# Isolated dangling bonds left by random pair dissociation

## Premises and conventions

I treat silane splitting on a model line of equivalent sites,

$$\mathrm{SiH_4(g)} + 2\,(\text{empty sites}) \to \mathrm{SiH_3(ads)} + \mathrm{H(ads)}.$$

My premises are:

1. The line is infinite and all its sites are equivalent. Each empty site carries one dangling bond, and at $t=0$ every site is empty.
2. Each pair of adjacent sites receives dissociation attempts as a Poisson process of constant rate $r$, independent of all other pairs. The two orientations, SiH$_3$ on the left or on the right, are both counted in $r$.
3. An attempt succeeds if both sites of the pair are empty. Otherwise it changes nothing.
4. SiH$_3$ and H stay where they are formed. They neither move, desorb nor react further.

The coverage $\theta$ is the fraction of sites occupied by either fragment. Each event deposits one SiH$_3$ and one H, so each species has coverage $\theta/2$. I call an empty site isolated when both its neighbours are occupied.

## Rate equations for empty runs

Let $P_n(t)$ be the probability that $n$ given consecutive sites are all empty, whatever the state of the sites beyond them. By translation symmetry $P_n$ does not depend on where the run lies. Also $P_n(0)=1$ and $\theta=1-P_1$.

Since occupation is irreversible, an empty run can be lost but not gained. There are two kinds of loss:

- The run contains $n-1$ adjacent pairs. Each reacts at rate $r$, which gives a loss $(n-1)rP_n$.
- At each end, one pair joins the last site of the run to the site just outside. It can react if that outside site is empty too, which has joint probability $P_{n+1}$. The two ends give a loss $2rP_{n+1}$.

Hence, for every $n\ge1$,

$$\frac{dP_n}{dt}=-(n-1)rP_n-2rP_{n+1}.$$

I have not assumed that neighbouring sites are independent: the longer run appears explicitly.

## Solving the hierarchy

I remove the first loss term by writing

$$P_n=e^{-(n-1)rt}\,Q_n .$$

Substitution gives

$$\frac{dQ_n}{dt}=-2r e^{-rt}Q_{n+1}.$$

Now I define $u=1-e^{-rt}$. Since $du=re^{-rt}\,dt$,

$$\frac{dQ_n}{du}=-2Q_{n+1},\qquad Q_n(0)=1.$$

Repeated differentiation yields $d^kQ_n/du^k=(-2)^kQ_{n+k}$, whose value at $u=0$ is $(-2)^k$. Taylor's theorem with integral remainder then reads

$$Q_n(u)=\sum_{k=0}^{K-1}\frac{(-2u)^k}{k!}+R_K,$$

$$R_K=\frac{(-2)^K}{(K-1)!}\int_0^u(u-v)^{K-1}Q_{n+K}(v)\,dv .$$

I still have to show that $R_K$ vanishes. Because $P_{n+K}$ is a probability, it is at most 1, so $Q_{n+K}(v)\le(1-v)^{-(n+K-1)}$. For $0\le v\le u<1$ I also have $(u-v)/(1-v)\le u$ and $(1-v)^{-(n-1)}\le(1-u)^{-(n-1)}$. Therefore

$$|R_K|\le\frac{2^K u^{K-1}}{(K-1)!}\,(1-u)^{-(n-1)}\int_0^u\frac{dv}{1-v}.$$

The last integral is $-\ln(1-u)=rt$, which is finite at any finite time. The factorial drives the bound to zero as $K\to\infty$. The series therefore sums to $Q_n=e^{-2u}$ for every $n$, and

$$P_n(t)=e^{-(n-1)rt}\exp\!\left[-2\left(1-e^{-rt}\right)\right].$$

Setting $n=1$ gives the coverage:

$$\boxed{\theta(t)=1-\exp\!\left[-2\left(1-e^{-rt}\right)\right]}$$

As a check on the factor 2, each event fills two sites and there is one pair per site, so $d\theta/dt=2rP_2$. The solution gives $2re^{-rt}e^{-2u}$, which is the time derivative of the boxed expression.

## Which empty sites are isolated?

At finite time some empty sites still have an empty neighbour, so $P_1$ is not yet the isolated fraction. Let $f(t)$ be the fraction of all sites that are empty and isolated. From the probability that a site is empty, I subtract the cases with an empty left neighbour and those with an empty right neighbour. I then restore the case with both neighbours empty, which was subtracted twice:

$$f=P_1-2P_2+P_3 .$$

With $P_2=(1-u)P_1$ and $P_3=(1-u)^2P_1$ this becomes

$$f(t)=u^2e^{-2u}=\left(1-e^{-rt}\right)^2\exp\!\left[-2\left(1-e^{-rt}\right)\right].$$

I can verify this by counting how isolated sites are made. Take an empty site whose left neighbour is occupied and whose next two sites on the right are empty. This arrangement has probability $P_3-P_4$. Reaction of the two right-hand sites isolates the first site. Including the mirror image,

$$\frac{df}{dt}=2r(P_3-P_4).$$

Using $r\,dt=du/(1-u)$, I get $df/du=2u(1-u)e^{-2u}$. Integration from $f=0$ at $u=0$ returns $u^2e^{-2u}$.

As $t\to\infty$, $u\to1$ and $P_2\to0$: no adjacent empty pair survives. Both $P_1$ and $f$ tend to the same value,

$$\boxed{f(\infty)=1-\theta(\infty)=e^{-2}}$$

which is 0.135. The saturation coverage is $1-e^{-2}$, or 0.865.

## A check that does not use the rate equations

Let $E_N$ be the mean number of empty sites finally left on a finite segment of $N$ initially empty sites, with no reaction across its ends. Then $E_0=0$ and $E_1=1$. For $N\ge2$, the first successful event is equally likely on any of the $N-1$ pairs. It leaves two segments, of $j$ and $N-2-j$ sites, that evolve separately. Averaging over $j$ gives

$$(N-1)E_N=2\sum_{k=0}^{N-2}E_k .$$

Let $G(x)=\sum_N E_Nx^N$ with $|x|<1$; the sum converges because $E_N\le N$. Multiplying the recursion by $x^N$ and summing gives

$$xG'-G=\frac{2x^2}{1-x}G,\qquad \frac{G'}{G}=\frac1x-2+\frac{2}{1-x}.$$

The condition $E_1=1$ fixes the integration constant, so

$$G=\frac{x\,e^{-2x}}{(1-x)^2},\qquad E_N=\sum_{k=0}^{N-1}(N-k)\frac{(-2)^k}{k!}.$$

Dividing by $N$ and letting $N\to\infty$, the term with $N$ gives the exponential series. The term with $k$ has a convergent sum and vanishes after division by $N$. Thus $E_N/N\to e^{-2}$, in agreement with the infinite line.

## Numerical illustration: silane on the model line

To obtain $r$, I let silane be an ideal gas at temperature $T$ and constant pressure $p$, with molecular mass $m$. Its flux onto the surface is the Hertz–Knudsen value

$$\Phi=\frac{p}{\sqrt{2\pi mk_BT}} .$$

I assign a surface area $A$ to each adjacent pair and let $s_0$ be the probability that a molecule arriving in this area splits when both sites are empty. Molecules that do not split leave at once. Then

$$r=s_0\Phi A .$$

The given conditions are $T=$ 300 K, $p=$ 10⁻⁴ Pa, $m=$ 32.12 amu and an exposure time of 300 s. For the model line I use an assumed area $A=$ 0.15 nm² and an assumed splitting probability $s_0=$ 0.01.

The flux is 2.68 × 10¹⁸ m⁻² s⁻¹, so $r=$ 0.00403 s⁻¹ and $rt=$ 1.21. This gives $u=$ 0.701, and the formulas above yield:

| Quantity | After the exposure | As $t\to\infty$ |
|---|---:|---:|
| Total coverage $\theta$ | 0.754 | 0.865 |
| SiH$_3$ coverage $\theta/2$ | 0.377 | 0.432 |
| H coverage $\theta/2$ | 0.377 | 0.432 |
| All empty sites $P_1$ | 0.246 | 0.135 |
| Isolated empty sites $f$ | 0.121 | 0.135 |

After the exposure, a fraction 0.125 of all sites is empty but not isolated. These sites belong to empty runs of at least two and can still take part in dissociation. The finite-time values depend on the assumed $A$ and $s_0$ through $r$. The limiting values do not: under the stated premises, changing $r$ changes how fast the line saturates, while the final fraction of isolated dangling bonds remains $e^{-2}$.

The exposure time $t$ is varied in the plot of $P_1$ and $f$, with $T=$ 300 K, $p=$ 10⁻⁴ Pa, $m=$ 32.12 amu, $A=$ 0.15 nm² and $s_0=$ 0.01 held fixed. The fraction of all empty sites falls towards $e^{-2}$ while the isolated fraction rises towards the same value. The gap between the curves is the fraction of empty sites that can still take part in dissociation, and it closes as the line saturates.

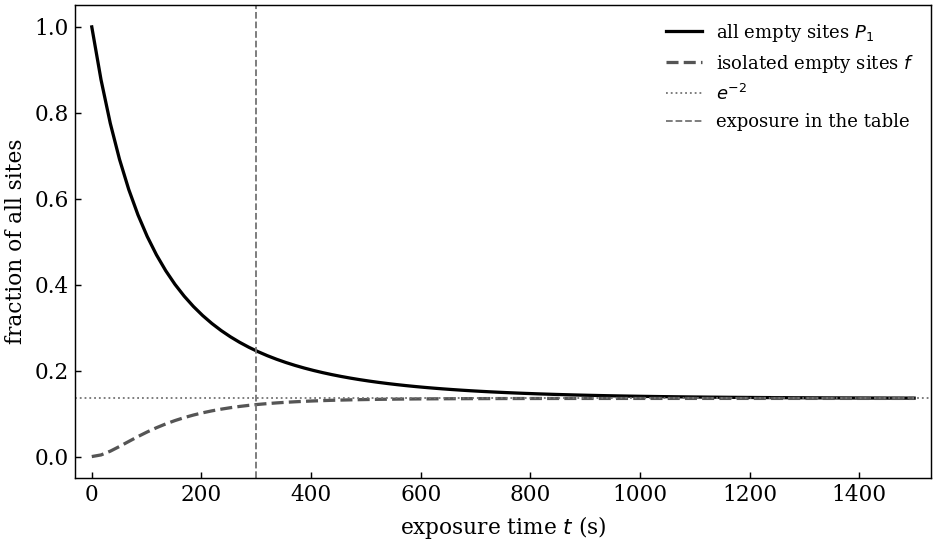

